# The effective pair potential and its Friedel tail

## Model, conventions and result

Take $N$ ions of valence $Z$ at fixed positions $\mathbf R_j$ in a periodic volume $V=N\Omega_0$, neutralised by $NZ$ electrons of mass $m$. The electrons are spin-degenerate, are in their ground state and interact through the Hartree potential. The limit $N\to\infty$ is taken at fixed $\Omega_0$. The symbol $e^2$ stands for the squared elementary charge divided by $4\pi\varepsilon_0$, and every potential is a potential energy. The unperturbed electron gas has

$$k_F^3=\frac{3\pi^2Z}{\Omega_0},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad D=\frac{mk_F}{\pi^2\hbar^2}=\frac{3Z}{2\Omega_0E_F},\tag{1}$$

where $D$ is the density of states per volume at $E_F$ for both spins. We abbreviate $\kappa=2k_F$. The Fourier transform of a spherical function and its inverse are

$$\hat f(q)=\frac{4\pi}{q}\int_0^\infty r f(r)\sin qr\,dr,\qquad f(r)=\frac{1}{2\pi^2r}\int_0^\infty q\hat f(q)\sin qr\,dq.\tag{2}$$

Each ion acts on an electron through a local pseudopotential $v(r)=-Ze^2/r+v_s(r)$. We take $v$ to be bounded and piecewise smooth, and $v_s$ to vanish beyond a core radius $r_c$. With $v_C(q)=4\pi e^2/q^2$, the bare form factor is

$$w_0(q)=\frac{\hat v(q)}{\Omega_0},\qquad \hat v(q)=-Zv_C(q)+\hat v_s(q).\tag{3}$$

We shall show that, to second order in the pseudopotential, the energy is

$$E=NE_0(\Omega_0)+\frac12\sum_{i\ne j}\Phi(R_{ij}),\tag{4}$$

where $R_{ij}=|\mathbf R_i-\mathbf R_j|$, the term $E_0$ is independent of the positions, and

$$\Phi(R)=\frac{Z^2e^2}{R}+\frac{\Omega_0}{\pi^2}\int_0^\infty F(q)\,\frac{\sin qR}{qR}\,q^2\,dq.\tag{5}$$

The energy–wavenumber characteristic $F$ and the dielectric function $\epsilon$ are

$$F(q)=\frac{\Omega_0}{2}\,w_0(q)^2\,\frac{\chi_0(q)}{\epsilon(q)},\qquad \epsilon(q)=1-v_C(q)\chi_0(q),\tag{6}$$

and the Lindhard response is

$$\chi_0(q)=-D\,L(q/\kappa),\qquad L(\eta)=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right|.\tag{7}$$

In terms of the screened form factor $w=w_0/\epsilon$, the potential at large distance is

$$\Phi(R)=\frac{9\pi Z^2\,w(2k_F)^2}{E_F}\,\frac{\cos 2k_FR}{(2k_FR)^3}+o(R^{-3}).\tag{8}$$

## First derivation: the energy in a plane-wave basis

### Self-consistent potential

With the structure factor $S(\mathbf q)=N^{-1}\sum_j\exp(-i\mathbf q\cdot\mathbf R_j)$, the ionic potential has the Fourier coefficients $S(\mathbf q)w_0(q)$. At $\mathbf q=0$ the Coulomb terms of the energy cancel by neutrality. The remaining mean potential $\hat v_s(0)/\Omega_0$ shifts all levels equally and contributes to $E_0$.

Let $U_{\mathbf q}$, with $\mathbf q\ne0$, be the coefficients of the total potential, ionic plus Hartree. To first order a plane wave of energy $E_k=\hbar^2k^2/2m$ becomes

$$|\psi_{\mathbf k}\rangle=|\mathbf k\rangle+\sum_{\mathbf q\ne0}\frac{U_{\mathbf q}}{E_k-E_{|\mathbf k+\mathbf q|}}\,|\mathbf k+\mathbf q\rangle .$$

Summing $|\psi_{\mathbf k}|^2$ over the Fermi sphere gives the density coefficients $n_{\mathbf q}=\chi_0U_{\mathbf q}$, with

$$\chi_0(q)=4\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{1}{E_k-E_{|\mathbf k+\mathbf q|}}.\tag{9}$$

One factor of 2 counts the spins, and the other counts the two cross terms in $|\psi_{\mathbf k}|^2$. Terms in which both states are occupied cancel in pairs, so the integral may be taken as a principal value. The denominator is $-\hbar^2(q^2+2kq\mu)/2m$, where $\mu$ is the cosine of the angle between $\mathbf k$ and $\mathbf q$. Integration over $\mu$ gives

$$\chi_0(q)=-\frac{m}{\pi^2\hbar^2q}\int_0^{k_F}k\ln\left|\frac{2k+q}{2k-q}\right|dk.\tag{10}$$

With $k=k_Ft$ and $q=\kappa\eta$, an integration by parts yields $\int_0^1t\ln|(t+\eta)/(t-\eta)|\,dt=2\eta L(\eta)$, which proves Eq. (7). The integrand is positive, so $L>0$ and $\epsilon>1$.

The Hartree potential has the coefficients $v_Cn_{\mathbf q}$. Self-consistency therefore requires $U_{\mathbf q}=Sw_0+v_C\chi_0U_{\mathbf q}$, or $U_{\mathbf q}=Sw_0/\epsilon$.

### Second-order energy

The second-order shift of a level is $\sum_{\mathbf q\ne0}|U_{\mathbf q}|^2/(E_k-E_{|\mathbf k+\mathbf q|})$. By Eq. (9) the shifts of the occupied levels add up to $(V/2)\sum_{\mathbf q\ne0}\chi_0|U_{\mathbf q}|^2$. A sum of Hartree eigenvalues counts the electron–electron energy twice, so we subtract $(V/2)\sum_{\mathbf q\ne0}v_C|n_{\mathbf q}|^2$. The resulting band-structure energy is

$$E_{\rm bs}=\frac V2\sum_{\mathbf q\ne0}\chi_0(1-v_C\chi_0)|U_{\mathbf q}|^2=N\sum_{\mathbf q\ne0}|S(\mathbf q)|^2F(q),\tag{11}$$

with $F$ as in Eq. (6).

### Separation into pairs

In Eq. (11) insert $N^2|S|^2=N+\sum_{i\ne j}\exp[i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)]$. The first term is independent of the positions and joins $E_0$. Adding the Coulomb energy of the point ions in a uniform compensating background gives the position-dependent energy

$$\frac12\sum_{i\ne j}\frac1V\sum_{\mathbf q\ne0}\hat\Phi(q)\exp[i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)],\qquad \hat\Phi=Z^2v_C+2\Omega_0F.\tag{12}$$

To examine small $q$, write $\hat v=-Zv_Cc(q)$. Because $v_s$ has finite range, $c$ is smooth and even, with $c(0)=1$. The identity $v_C\chi_0/\epsilon=1/\epsilon-1$ then gives

$$\hat\Phi(q)=4\pi Z^2e^2\left[\frac{1-c^2}{q^2}+\frac{c^2}{q^2+4\pi e^2DL}\right].\tag{13}$$

Both terms are finite, smooth and even at $q=0$. The missing $\mathbf q=0$ term may thus be added to Eq. (12) and compensated in $E_0$. As $V\to\infty$ the sum over $\mathbf q$ becomes the inverse transform (2). It turns $Z^2v_C$ into $Z^2e^2/R$ and $2\Omega_0F$ into the integral of Eq. (5), which proves Eqs. (4) and (5).

### The tail from the Lindhard singularity

Put $h(q)=q\hat\Phi(q)$. By Eq. (13), $h(0)=0$, and $h$ is smooth except at $q=\kappa$. At large $q$, $c$ and its derivatives are bounded and $1-1/\epsilon=O(q^{-4})$. Hence $h$ and $h'$ vanish at infinity and $h''$ is integrable there.

Near $\eta=1$, Eq. (7) reads

$$L(\eta)=\tfrac12+\tfrac12(\eta-1)\ln|\eta-1|+O(\eta-1).$$

At fixed $v_C$, the derivative of $\chi_0/(1-v_C\chi_0)$ with respect to $\chi_0$ is $1/\epsilon^2$. The leading singular part of $\hat\Phi$ is therefore $\Omega_0^2w(\kappa)^2$ times that of $\chi_0$, so that

$$h_{\rm sing}=-B\,(q-\kappa)\ln\frac{|q-\kappa|}{\kappa},\qquad B=\tfrac12\Omega_0^2D\,w(\kappa)^2.\tag{14}$$

It follows that $h''=-B/(q-\kappa)$ plus a remainder that grows no faster than $\ln^2|q-\kappa|$ and is integrable at $\kappa$.

Now integrate the inverse transform by parts twice, leaving out a symmetric interval about $\kappa$ that shrinks to zero. The boundary terms at the origin and at infinity vanish. Those on the two sides of $\kappa$ cancel, since $h$ is continuous and the logarithm in $h'$ is even in $q-\kappa$. With $\mathcal P$ for the principal value,

$$\Phi(R)=-\frac{1}{2\pi^2R^3}\,\mathcal P\!\int_0^\infty h''(q)\sin qR\,dq.$$

By the Riemann–Lebesgue lemma, the integrable part of $h''$ contributes $o(R^{-3})$ to $\Phi$. For the pole, take a fixed $\delta<\kappa$ and put $p=q-\kappa$:

$$\mathcal P\!\int_{\kappa-\delta}^{\kappa+\delta}\frac{\sin qR}{q-\kappa}\,dq=\cos\kappa R\int_{-\delta}^{\delta}\frac{\sin pR}{p}\,dp=\pi\cos\kappa R+o(1).$$

Consequently

$$\Phi(R)=\frac{\Omega_0^2D\,w(\kappa)^2}{4\pi}\,\frac{\cos\kappa R}{R^3}+o(R^{-3}).\tag{15}$$

Equation (1) gives $\Omega_0\kappa^3=24\pi^2Z$ and $\Omega_0D=3Z/2E_F$. Thus $\Omega_0^2D\kappa^3/4\pi=9\pi Z^2/E_F$, and Eq. (15) is Eq. (8).

## Second derivation: screening clouds and forces in real space

### The response kernel

The retarded Green function of a free electron of energy $E=\hbar^2k^2/2m$ is the outgoing wave

$$G(r;E)=-\frac{m}{2\pi\hbar^2}\,\frac{\exp(ikr)}{r}.$$

The electron density, for both spins, is $-2/\pi$ times the imaginary part of the diagonal element of the Green function, integrated over energy up to $E_F$. To first order in a potential $U$, Dyson's equation changes the diagonal element at $\mathbf r$ by $\int G(|\mathbf r-\mathbf r'|;E)^2\,U(\mathbf r')\,d^3r'$. The induced density is therefore a convolution, written $K*U$. Negative energies contribute nothing because $G$ is real there, and $dE=\hbar^2k\,dk/m$ gives

$$K(r)=-\frac2\pi\,{\rm Im}\int_0^{E_F}G^2\,dE=-\frac{m}{2\pi^3\hbar^2r^2}\int_0^{k_F}k\sin 2kr\,dk.\tag{16}$$

Carrying out the integral, with $x=\kappa r$, we find

$$K(r)=-\frac{D\kappa^3}{4\pi}\,\frac{\sin x-x\cos x}{x^4}.\tag{17}$$

We say that a function $f$ has the tail amplitude $A_f$ if $f\simeq A_f\cos(\kappa r)/r^3$ at large $r$. Equation (17) gives $A_K=D/4\pi$.

The transform of $K$ follows from the last form of Eq. (16) and the integral

$$\int_0^\infty\frac{\sin 2kr\,\sin qr}{r}\,dr=\frac12\ln\left|\frac{2k+q}{2k-q}\right|.$$

What remains is the elementary integral over $k$ displayed in Eq. (10), so $\hat K=-DL=\chi_0$.

### The cloud of one ion

The response is linear, so apart from a uniform term the density is a sum of identical spherical clouds $\rho(|\mathbf r-\mathbf R_j|)$. A cloud and its screened potential $u$ obey

$$\rho=K*u,\qquad u=v+v_H,\qquad \nabla^2v_H=-4\pi e^2\rho.\tag{18}$$

By the convolution theorem, $\hat u=\hat v/\epsilon=\Omega_0w$ and $\hat\rho=\chi_0\hat v/\epsilon$. As $q\to0$, $\hat\rho$ tends to $Z$, so each cloud neutralises its ion.

### The force between two ions

The Hartree energy is stationary with respect to the orbitals, so the Hellmann–Feynman theorem applies. The force on ion $j$ is

$$\mathbf f_j=-\nabla_j\left[\sum_{i\ne j}\frac{Z^2e^2}{R_{ij}}+\int v(|\mathbf r-\mathbf R_j|)\,n(\mathbf r)\,d^3r\right],$$

where the density $n$ is held fixed in the differentiation. The first-order density thus gives the force to second order.

The uniform part of $n$ exerts no force, by translational invariance. The ion's own cloud exerts none, by spherical symmetry. Each other ion, together with its cloud, contributes $-\nabla_j\Phi(R_{ij})$, where

$$\Phi(R)=\frac{Z^2e^2}{R}+(v*\rho)(R).\tag{19}$$

Integrating these forces along a path of configurations at fixed volume gives Eq. (4), with $NE_0$ as the constant of integration. The transform of $v*\rho$ is $\hat v^2\chi_0/\epsilon=2\Omega_0F$, so Eq. (19) is Eq. (5).

### The tail of a convolution

Let $f$ and $g$ be spherical functions with $rf$ and $rg$ bounded, and with tails of amplitudes $A_f$ and $A_g$ that may be integrated term by term. Define

$$H(s)=\int_s^\infty t\,g(t)\,dt\simeq-\frac{A_g\sin\kappa s}{\kappa s^2}.$$

With the distances from the two centres as integration variables, the convolution becomes one-dimensional:

$$(f*g)(R)=\frac{2\pi}{R}\int_0^\infty dr\,rf(r)\int_{|R-r|}^{R+r}s\,g(s)\,ds=\frac{2\pi}{R}\int_{-\infty}^{\infty}rf(|r|)\,H(|R-r|)\,dr.$$

Both factors in the last integrand fall off as inverse squares. Choose a length $a$ with $1/\kappa\ll a\ll R$ and split the range into three parts.

1. For $|r|<a$, replace $H$ by its tail. Since $rf(|r|)$ is odd, the term $A_g\cos\kappa R\,\sin\kappa r/(\kappa R^2)$ is the one that survives. By Eq. (2) it contributes $A_g\hat f(\kappa)\cos(\kappa R)/R^3$ as $a$ grows.
2. For $|R-r|<a$, put $s=R-r$ and replace $rf$ by $A_f\cos\kappa(R-s)/R^2$. Here $H(|s|)$ is even, and integration by parts gives $4\pi\int_0^\infty H\cos\kappa s\,ds=\hat g(\kappa)$. The contribution is $A_f\hat g(\kappa)\cos(\kappa R)/R^3$.
3. In the rest of the range, both distances exceed $a$ and at least one is $R/2$ or more. The contribution is bounded by a constant times $1/(aR^3)$.

Letting $R\to\infty$ and then $a\to\infty$ gives the rule

$$A_{f*g}=\hat f(\kappa)A_g+\hat g(\kappa)A_f.\tag{20}$$

The same steps give the same rule for tails in $\sin(\kappa r)/r^3$.

### Matching the amplitudes

We seek a solution of Eq. (18) in which $\rho$ and $u$ have tails of wavenumber $\kappa$ that decay as $r^{-3}$. Outside the core $\nabla^2u=-4\pi e^2\rho$, and to leading order the Laplacian multiplies such a tail by $-\kappa^2$. This relation and the rule (20), applied to $\rho=K*u$, give

$$A_u=v_C(\kappa)A_\rho,\qquad A_\rho=\hat u(\kappa)A_K+\chi_0(\kappa)A_u.$$

The solution is

$$A_\rho=\frac{A_K\,\hat u(\kappa)}{\epsilon(\kappa)}=\frac{A_K\,\hat v(\kappa)}{\epsilon(\kappa)^2}.\tag{21}$$

The amplitudes of sine tails obey the same equations without the source term, because $K$ has no sine term of order $r^{-3}$. They vanish, since $\epsilon(\kappa)\ne0$.

In Eq. (19), $v*\rho=-Zv_H+v_s*\rho$. For $R>r_c$ we also have $u=-Ze^2/R+v_H$, and hence

$$\Phi=-Zu+v_s*\rho.$$

The function $v_s$ has no tail, so Eqs. (20), (3) and (21) give

$$A_\Phi=\left[-Zv_C(\kappa)+\hat v_s(\kappa)\right]A_\rho=A_K\,\frac{\hat v(\kappa)^2}{\epsilon(\kappa)^2}=\frac{D}{4\pi}\,\Omega_0^2\,w(\kappa)^2.\tag{22}$$

By Eq. (1), $A_\Phi\kappa^3=9\pi Z^2w(\kappa)^2/E_F$, which is the coefficient in Eq. (8).

## What each route assumes

**Both routes** take static ions, a local pseudopotential with a finite core, Hartree screening and a spherical Fermi surface with a sharp edge. Both stop at second order in the energy. Neither requires an ordered arrangement, so the result holds for the configurations of a liquid under these premises. Since $k_F$ and $E_0$ depend on $\Omega_0$, the pair sum gives energy differences between configurations of equal volume. Equation (8) is a limit for $R\to\infty$, and its oscillating term is the leading one provided that $w(2k_F)\ne0$.

**The plane-wave route** assumes that the occupied states follow by perturbation theory from those of the unperturbed Fermi sphere. It works with the total energy and therefore needs the subtraction of the doubly counted Hartree term. For the tail it needs $\hat\Phi$ to be smooth away from $2k_F$, which the finite core and $\epsilon>1$ ensure. It assumes no form for the decay: the power, phase and amplitude all follow from the singularity (14).

**The real-space route** assumes the first-order term of Dyson's equation and the stationarity behind the Hellmann–Feynman theorem. It needs no subtraction of a doubly counted energy, and it leaves $E_0$ undetermined. It assumes that $\rho$ and $u$ have oscillating $r^{-3}$ tails that may be integrated and differentiated term by term, and then fixes their phase and amplitude. The oscillation enters through the upper limit $k_F$ in Eq. (16). The matching uses the value $\chi_0(\kappa)=-D/2$ and makes no use of the singularity of $\chi_0$.

## The premises in a model liquid

As a model of a liquid alkali metal of the potassium kind, take $Z=1$, an assumed volume per ion of 80 Å³ and an empty-core potential with an assumed radius of 1.2 Å. All numbers below are those of this model. Setting $v=0$ inside the core gives

$$w_0(q)=-\frac{4\pi Ze^2}{\Omega_0q^2}\cos qr_c .$$

The Fermi wavenumber is 0.718 Å⁻¹, the Fermi energy is 1.96 eV, and the period $\pi/k_F$ of the tail is 4.38 Å. At $q=2k_F$ the bare form factor is 0.166 eV and the dielectric function is 1.42, so the screened form factor is 0.117 eV. The coefficient $9\pi Z^2w^2/E_F$ is then 0.198 eV.

The table compares Eq. (5) with the leading term of Eq. (8) at the distances $R=\nu\pi/k_F$, with integer $\nu$, where the cosine equals 1.

| $\nu$ | $R$ (Å) | Eq. (5) (meV) | Eq. (8) (meV) | Ratio |
|---|---|---|---|---|
| 1 | 4.38 | 59.0 | 0.799 | 73.9 |
| 2 | 8.75 | −0.170 | 0.0999 | -1.71 |
| 5 | 21.9 | 0.00210 | 0.00639 | 0.33 |
| 10 | 43.8 | 6.56 × 10⁻⁴ | 7.99 × 10⁻⁴ | 0.82 |
| 20 | 87.5 | 9.51 × 10⁻⁵ | 9.99 × 10⁻⁵ | 0.95 |
| 30 | 131 | 2.89 × 10⁻⁵ | 2.96 × 10⁻⁵ | 0.98 |

At $\nu=2$ the potential and its asymptote have opposite signs, whereas at $\nu=30$ they agree within 5 per cent. At short distances this model therefore requires the full integral (5).

The premise of a sharp Fermi edge sets a second length. Insert the Fermi function $f_T(E)$ for a temperature $T$ into the energy integral of Eq. (16), extend the range to infinity and integrate by parts. The kernel becomes the average of Eq. (17) over Fermi energies $E$, with the weight $-\partial f_T/\partial E$. For $k_BT\ll E_F$, we set the chemical potential to $E_F$, hold the amplitude at its value there, and linearise the phase as $\kappa r+k_Fr(E-E_F)/E_F$. With $t=(E-E_F)/k_BT$, the cosine in the tail of $K$ is replaced by

$$\int_{-\infty}^{\infty}\frac{\cos\left[\kappa r+tr/(\pi\ell_T)\right]}{4\cosh^2(t/2)}\,dt=\frac{r/\ell_T}{\sinh(r/\ell_T)}\cos\kappa r,\qquad \ell_T=\frac{E_F}{\pi k_Fk_BT}.$$

At an assumed temperature of 340 K, which stands for the liquid near melting, $k_BT/E_F$ is 0.0149 and $\ell_T$ is 29.7 Å. The factor multiplying the tail of the kernel is 0.986 at $\nu=2$ and 0.107 at $\nu=30$. The ground-state kernel thus applies for $r\ll\ell_T$, and the rows with $\nu\ge10$, which lie beyond $\ell_T$, describe the zero-temperature limit of the model.

The plot below shows the factor $(r/\ell_T)/\sinh(r/\ell_T)$ of the kernel at 340 K against distance, together with the zero-temperature ratio of Eq. (5) to Eq. (8) for the rows of the table with $\nu\ge5$. The ratio comes close to 1 only beyond $\ell_T$, where the tail of the kernel is already damped. At a distance of 87.5 Å the ratio has reached 0.95, while the thermal factor has fallen to 0.31.

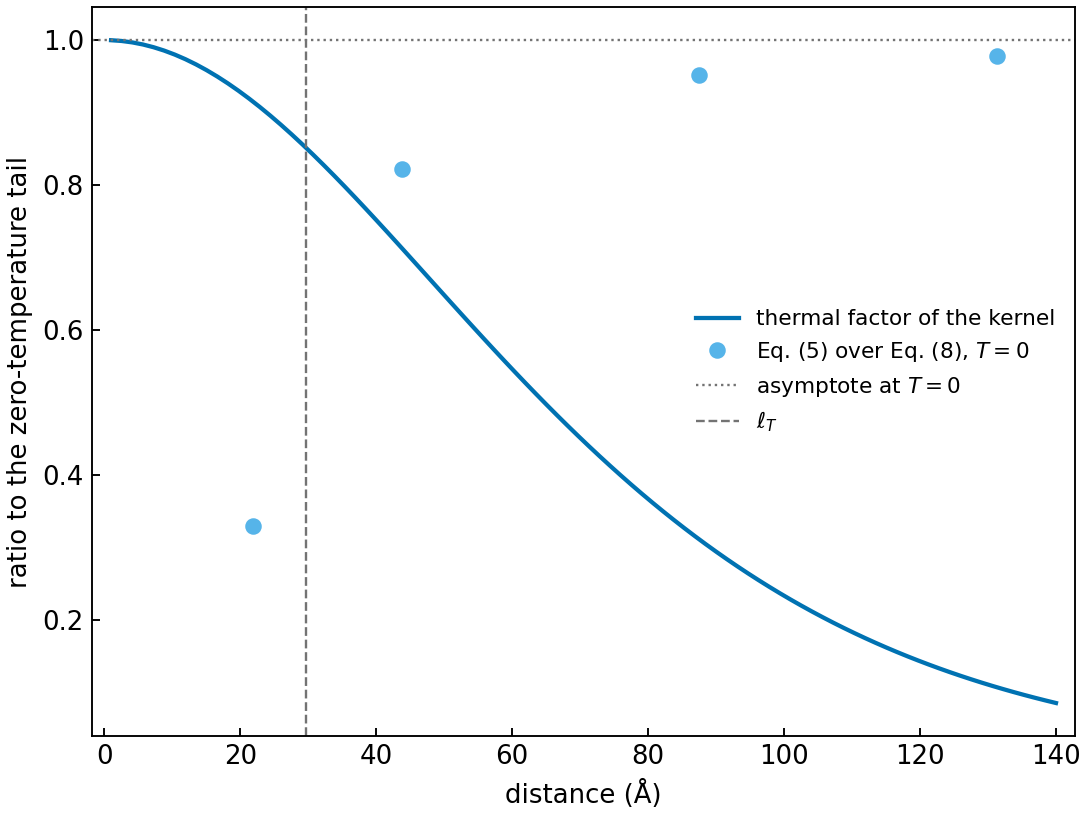

